An electron bound to phosphorus in germanium can occupy four conduction-band valleys, which the donor core couples. Follow it from A to D as three equal shears are swept slowly enough for it to stay in the ground state. The curves come from an exactly solved valley model with typical parameters; the g value of each single valley is held fixed. The magnetic field lies along [111].

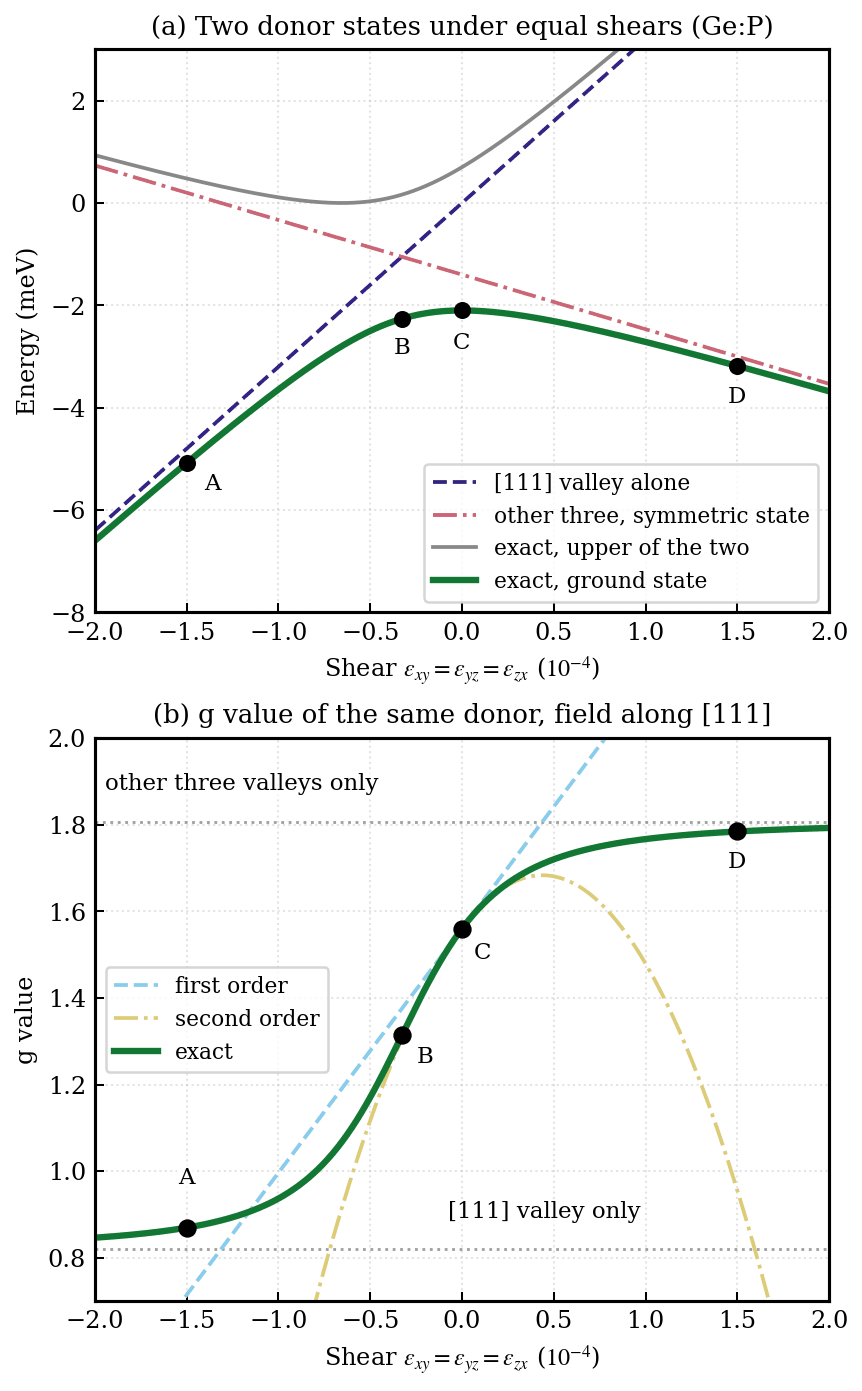

**1. Where is the electron half in the [111] valley?**

At B. Directly above it in panel (a), the dashed and dash-dotted lines cross: the [111] valley and the symmetric state of the other three have equal energies, so their coupling mixes them equally. Panel (b) confirms this. For this field direction g is linear in the [111] weight, and B sits midway between the dotted limits.

**2. Why does the ground-state energy peak at C instead?**

Let $v$ be the strain shift of the [111] valley; each of the others shifts by $-v/3$. If $p$ is the electron's weight in [111], the Hellmann–Feynman theorem gives

$$\frac{dE}{dv}=p-\frac{1-p}{3}=\frac{4p-1}{3}.$$

The slope vanishes at $p=1/4$. The summit therefore marks equal sharing among four valleys, whereas B marks equal sharing between two basis states.

**3. Can the energy curve predict g at D?**

Yes, given the single-valley values $g_\parallel=0.82$ and $g_\perp=1.93$, along and across the valley axis. Eliminating $p$ gives

$$g=g_0-\tfrac23(g_\perp-g_\parallel)\frac{dE}{dv},$$

where $g_0=1.56$ is the unstrained value. Between shears of $1$ and $2\times10^{-4}$, the green energy curve falls by about 1.0 meV while $v$ rises by 3.2 meV. The slope is about $-0.31$, so $g\approx1.56+0.74\times0.31\approx1.79$. Compare that with the height of D in panel (b): the resonance is reading the slope of the energy curve.

**4. Could enough higher orders, expanded about C, reach D?**

No, although the exact curve is perfectly smooth there. The obstacle lies at complex shear, where the two exact energies meet.

Measure shear $x$ in units of $10^{-4}$. The uncoupled lines differ in slope by about 4.27 meV per unit, and the exact levels above and at B are about 2.4 meV apart. Hence

$$(\text{gap})^2\approx(2.4)^2+(4.27)^2(x-x_B)^2\quad\text{in meV}^2.$$

With $x_B\approx-0.33$, the gap vanishes at $x\approx-0.33\pm0.56i$. These branch points lie $\sqrt{0.33^2+0.56^2}\approx0.65$ from C, and that distance is the radius of convergence. B is inside it; A and D are outside. The yellow curve's plunge on the right thus cannot be cured by continuing the same series: the avoided crossing on the left limits the expansion on both sides.